# Two-thirds to one-third partition of the diffusion charge in a uniform base

## The claim and my conventions

I take the n-type base of a pnp transistor as a one-dimensional region $0\le x\le W$ of cross-section $A$. The emitter-side edge is $x=0$ and the collector-side edge is $x=W$. My premises are:

- The donor density and the hole diffusivity $D$ are uniform, injection is low, and holes move by diffusion.
- No holes recombine or are generated in the base.
- $W$ and $A$ do not change with time.
- The hole density is zero at the collector edge, $p(W,t)=0$. At the emitter edge it is a prescribed function, $p(0,t)=p_E(t)$.

I count the hole current $I(x,t)$ positive from emitter to collector. With $q>0$ the elementary charge,

$$
I=-qAD\,\frac{\partial p}{\partial x},\qquad
qA\,\frac{\partial p}{\partial t}=-\frac{\partial I}{\partial x}.
$$

I count the two edge currents positive *into* the base:

$$
i_E=I(0,t),\qquad i_C=-I(W,t).
$$

Integrating the continuity equation over the base gives

$$
\frac{dQ}{dt}=i_E+i_C,\qquad Q=qA\int_0^W p\,dx .
$$

The base is quasi-neutral, so electrons must follow the change of hole charge. I let them enter and leave through the base contact alone. The base-terminal current is then $i_B=-dQ/dt$, and the three currents add to zero. Depletion-layer charge and electron injection into the emitter are outside this current balance.

At constant $p_E$ the density is the straight line $p_E(1-x/W)$. It carries the transport current $I_T$ and holds the charge $Q_s$:

$$
I_T=\frac{qADp_E}{W},\qquad Q_s=\frac{qAWp_E}{2},\qquad
\tau_B=\frac{Q_s}{I_T}=\frac{W^2}{2D}.
$$

When $p_E$ varies, I keep $I_T(t)$ and $Q_s(t)$ as names for these expressions at the instantaneous $p_E(t)$. What I want to prove is that, to first order in the rate of change,

$$
\boxed{\,i_E=I_T+\frac23\frac{dQ_s}{dt},\qquad
i_C=-I_T+\frac13\frac{dQ_s}{dt}\,}
$$

The positive collector share does not require holes to enter from the collector. While $p_E$ rises, the outflow at $x=W$ is smaller than $I_T$, and the shortfall is the collector's contribution to the stored charge.

For numbers I use a model lateral pnp transistor with a base width of 5 µm, driven at 100 kHz, at 300 K and a static transport current of 0.1 mA. Its hole diffusivity is an assumed 10 cm²/s. These inputs give $\tau_B=$ 12.5 ns and $\omega\tau_B=$ 0.00785, where $\omega$ is the angular frequency. All numbers below belong to this model.

## Route 1: expand the diffusion admittances

### Solving for the sinusoidal density

I superpose a small sinusoid on the static state and write its complex amplitudes with a tilde, using the time factor $e^{j\omega t}$. The diffusion equation becomes

$$
D\,\frac{d^2\tilde p}{dx^2}=j\omega\,\tilde p,\qquad
\tilde p(0)=\tilde p_E,\qquad \tilde p(W)=0 .
$$

With the dimensionless quantities

$$
u=\frac{x}{W},\qquad \theta=\frac{\omega W^2}{D}=2\omega\tau_B,\qquad z^2=j\theta,
$$

the equation reads $d^2\tilde p/du^2=z^2\tilde p$. The combination of exponentials that meets both boundary conditions is

$$
\tilde p(u)=\tilde p_E\,\frac{\sinh[z(1-u)]}{\sinh z}.
$$

Its slope is

$$
\frac{d\tilde p}{du}=-\tilde p_E\,\frac{z\cosh[z(1-u)]}{\sinh z}.
$$

I evaluate this at the two edges, multiply by $-qAD/W$, and reverse the sign at the collector:

$$
\tilde i_E=\tilde I_T\,z\coth z,\qquad
\tilde i_C=-\tilde I_T\,\frac{z}{\sinh z},\qquad
\tilde I_T=\frac{qAD\tilde p_E}{W}.
$$

### From density to voltage

The junction law sets $p_E\propto e^{V/V_T}$, where $V$ is the emitter-base voltage and $V_T=k_BT/q$. For a voltage amplitude $\tilde v$ with $|\tilde v|\ll V_T$, linearisation gives $\tilde p_E=p_{E0}\tilde v/V_T$, where $p_{E0}$ is the static edge density. Hence $\tilde I_T=g\tilde v$ with $g=I_0/V_T$, and $I_0$ is the static transport current. The two diffusion admittances are

$$
y_E=\frac{\tilde i_E}{\tilde v}=g\,z\coth z,\qquad
y_C=\frac{\tilde i_C}{\tilde v}=-g\,\frac{z}{\sinh z}.
$$

### Expanding to first order in frequency

Since $z^2$ is proportional to $\omega$, first order in frequency means second order in $z$. I use $\cosh z=1+z^2/2+O(z^4)$ and $\sinh z=z\,[1+z^2/6+O(z^4)]$:

$$
z\coth z=\frac{1+z^2/2+O(z^4)}{1+z^2/6+O(z^4)}=1+\frac{z^2}{3}+O(z^4),
$$

$$
\frac{z}{\sinh z}=\frac{1}{1+z^2/6+O(z^4)}=1-\frac{z^2}{6}+O(z^4).
$$

Substituting $z^2=2j\omega\tau_B$,

$$
y_E=g\left(1+\frac23\,j\omega\tau_B\right)+O(\omega^2),\qquad
y_C=g\left(-1+\frac13\,j\omega\tau_B\right)+O(\omega^2).
$$

Because $g\tau_B\tilde v=\tau_B\tilde I_T=\tilde Q_s$, the reactive parts are $\tfrac23 j\omega\tilde Q_s$ and $\tfrac13 j\omega\tilde Q_s$. This is the boxed result for a sinusoid. The static limit fixes $\pm I_T$, and the linear terms then fix both shares, so no freedom remains in the split.

The expansion to first order in frequency replaces each ratio $\operatorname{Im}(y)/(g\omega\tau_B)$ by a constant, $\tfrac23$ at the emitter and $\tfrac13$ at the collector. The figure shows both ratios from the unexpanded admittances against $\omega\tau_B$, with the constants as horizontal lines. The curves lie on these lines at the model transistor's $\omega\tau_B=$ 0.00785 and drop visibly below them once $\omega\tau_B$ is of order 1.

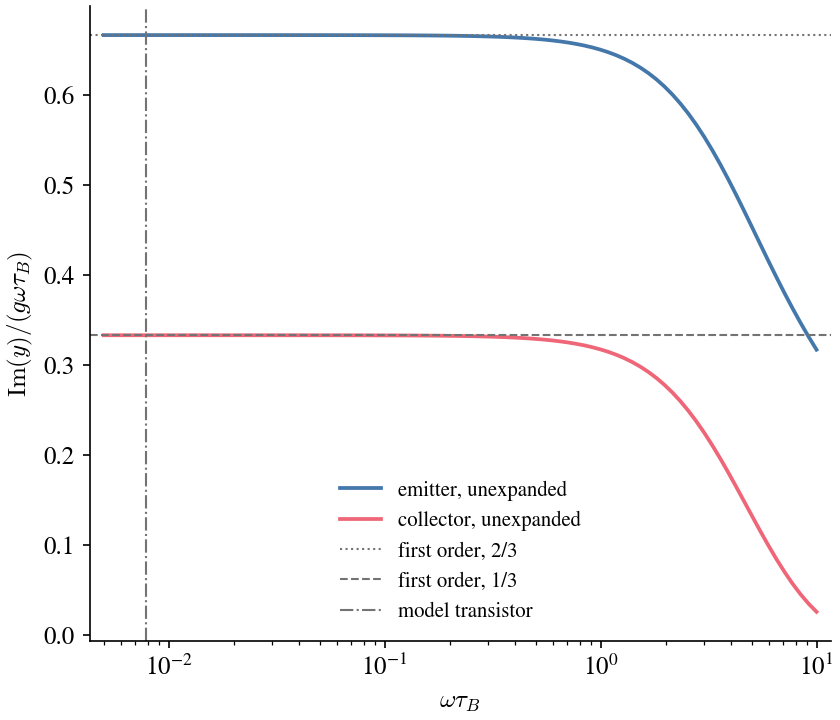

### How the split shifts at the next order

I can also divide by the full dynamic charge instead of its first-order value. Charge balance gives

$$
j\omega\tilde Q=\tilde i_E+\tilde i_C
=\tilde I_T\,\frac{z(\cosh z-1)}{\sinh z}
=\tilde I_T\,z\tanh\frac z2 .
$$

The emitter fraction is therefore

$$
F_E=\frac{\tilde i_E-\tilde I_T}{j\omega\tilde Q}
=\frac{z\coth z-1}{z\tanh(z/2)} .
$$

Carrying both series one term further,

$$
F_E=\frac{z^2/3-z^4/45+\dots}{z^2/2-z^4/24+\dots}
=\frac23\left(1-\frac{z^2}{15}+\frac{z^2}{12}+\dots\right)
=\frac23+\frac{z^2}{90}+O(z^4).
$$

The collector fraction is $F_C=1-F_E=\tfrac13-z^2/90+O(z^4)$. The leading shift is imaginary, since $z^2=j\theta$. For the model transistor, the unexpanded expression gives $|F_E-\tfrac23|=$ 1.75 × 10⁻⁴.

### Numbers, and what they mean for extraction

The total diffusion capacitance is $C_D=g\tau_B=$ 48.4 pF. The table compares its two shares with the values $\operatorname{Im}(y)/\omega$ from the unexpanded admittances. The last column is the reactive current amplitude for a drive of 1 mV.

| Edge | First-order capacitance (pF) | Unexpanded capacitance (pF) | Reactive current (nA) |
|---|---:|---:|---:|
| Emitter | 32.2 | 32.2 | 20.3 |
| Collector | 16.1 | 16.1 | 10.1 |

I also want to know which small-signal quantity reveals the split. Suppose a compact model assigns a fraction $s$ of the charge to the emitter and $1-s$ to the collector. Its current ratio is

$$
-\frac{\tilde i_C}{\tilde i_E}
=\frac{1-j\omega(1-s)\tau_B}{1+j\omega s\tau_B}
=1-j\omega\tau_B+O(\omega^2).
$$

The fraction $s$ has cancelled. To first order, the current ratio yields $\tau_B$ but carries no information about the partition. The separate admittances do carry it:

$$
s=\frac{\operatorname{Im}y_E}{\operatorname{Im}y_E+\operatorname{Im}y_C}.
$$

In this formula $y_E$ and $y_C$ are the diffusion admittances, with any other capacitive contribution already removed.

## Route 2: weight the continuity equation in time

### Two identities for the edge currents

Here I use neither sinusoids nor hyperbolic functions. I start from the spatial integral of the current. The diffusion law and the zero-density collector edge give

$$
\int_0^W I\,dx=-qAD\,[p(W,t)-p(0,t)]=qADp_E=W I_T .
$$

I integrate the same quantity by parts, taking $x-W$ as the antiderivative of 1:

$$
\int_0^W I\,dx=\big[(x-W)I\big]_0^W-\int_0^W(x-W)\frac{\partial I}{\partial x}\,dx
=W\,I(0,t)-qA\int_0^W(W-x)\frac{\partial p}{\partial t}\,dx .
$$

The last step used continuity. Equating the two forms and dividing by $W$,

$$
i_E=I_T+\frac{d}{dt}\,qA\int_0^W\left(1-\frac xW\right)p\,dx .
$$

Subtracting this from $dQ/dt=i_E+i_C$ leaves

$$
i_C=-I_T+\frac{d}{dt}\,qA\int_0^W\frac xW\,p\,dx .
$$

No slow-variation assumption has entered yet. A hole at position $x$ counts toward the emitter charge with weight $1-x/W$ and toward the collector charge with weight $x/W$.

### Inserting the slowly varying profile

For slow variation I put the straight-line density $p_E(1-u)$ into the weighted charges:

$$
q_E=qAWp_E\int_0^1(1-u)^2\,du=\frac{qAWp_E}{3}=\frac23Q_s,
$$

$$
q_C=qAWp_E\int_0^1u(1-u)\,du=\frac{qAWp_E}{6}=\frac13Q_s .
$$

Differentiating these charges gives the boxed result. The fraction $\tfrac13$ is also the mean position $x/W$ of the stored holes.

This is not a geometric cut through the middle of the base. The half next to the emitter contains

$$
\frac{\int_0^{1/2}(1-u)\,du}{\int_0^1(1-u)\,du}=\frac34
$$

of the charge, which differs from the emitter share of $\tfrac23$.

### Bounding what the straight line leaves out

I still have to show that the error in the profile enters at second order. Let the base be in a steady state until $t=0$. Afterwards let $\dot p_E$ be continuous, starting from zero, with $|\ddot p_E|\le M$. I write $p=p_E(1-u)+p_1$ and set $w=\partial p_1/\partial t$. Differentiating the diffusion equation in time gives

$$
\frac{\partial w}{\partial t}=\frac{D}{W^2}\frac{\partial^2w}{\partial u^2}-\ddot p_E\,(1-u),
$$

with $w=0$ at both edges and at $t=0$. As a comparison function I take

$$
B(u)=\frac{MW^2}{D}\,b(u),\qquad b(u)=\frac{u(1-u)(2-u)}{6}.
$$

It vanishes at both edges, and $b''=-(1-u)$. Therefore

$$
\left(\frac{\partial}{\partial t}-\frac{D}{W^2}\frac{\partial^2}{\partial u^2}\right)(B\mp w)
=(M\pm\ddot p_E)(1-u)\ge0 .
$$

Both $B-w$ and $B+w$ are non-negative at the start and zero at the edges. The maximum principle for the diffusion equation keeps them non-negative, so $|w|\le B$.

The remainders in the edge currents are $r_E=qAW\int_0^1(1-u)w\,du$ and $r_C=qAW\int_0^1u\,w\,du$. The bound on $w$ gives

$$
|r_E|\le\frac{qAW^3M}{45D},\qquad |r_C|\le\frac{7\,qAW^3M}{360D}.
$$

Both are controlled by the second time derivative of $p_E$, as required.

For $p_E=p_0+P\cos\omega t$ after $t=0$, with $0<P<p_0$, I have $M=\omega^2P$. The amplitudes of the dynamic terms are $qAW\omega P/3$ at the emitter and $qAW\omega P/6$ at the collector. Relative to these amplitudes, the remainders are at most $\theta/15$ and $7\theta/60$. In the model transistor the two bounds are 0.00105 and 0.00183.

### A linear ramp as a check

If $p_E=rt$ with constant $r>0$, the second derivative vanishes. The density

$$
p=r\left[t\,(1-u)-\frac{W^2}{D}\,b(u)\right]
$$

satisfies the diffusion equation and both boundary conditions. It is non-negative throughout the base for $t\ge W^2/(6D)=\tau_B/3$, which is 4.17 ns in the model. From $b'(0)=\tfrac13$ and $b'(1)=-\tfrac16$, its edge currents are

$$
i_E=I_T+\frac{qAWr}{3},\qquad i_C=-I_T+\frac{qAWr}{6}.
$$

The total charge grows at the rate $qAWr/2$. The shares are $\tfrac23$ and $\tfrac13$, with no term dropped.

## What each route assumes

**Both routes** use the premises listed at the start: one-dimensional diffusion at low injection, uniform $D$, no recombination or generation, fixed $W$, and zero hole density at the collector edge. Each premise enters a specific step. Constant $D$ turns the integral of the current into $qADp_E$, the absence of recombination removes a loss term from continuity, and $p(W,t)=0$ removes the collector-edge density.

**Route 1** further assumes a sinusoidal steady state and truncates at first order in $\omega W^2/D$. Expressing the result as admittances also needs the junction law and $|\tilde v|\ll V_T$. The split of currents in terms of $\tilde p_E$ does not need that voltage linearisation.

**Route 2** needs neither a sinusoid nor a junction law, and it sets no small-amplitude condition on $p_E$ within low injection. Its weighted-charge identities hold at any rate of change under the common premises. The fractions $\tfrac23$ and $\tfrac13$ then follow if $\partial p/\partial t$ has the straight-line shape $\dot p_E(1-u)$. The error bound assumes a steady start, a continuous $\dot p_E$ and a bounded $\ddot p_E$.

The routes share the transport equations but reach the coefficients differently. In Route 1 they come from the Taylor series of $z\coth z$ and $z/\sinh z$. In Route 2 they are the weighted areas of a triangular density.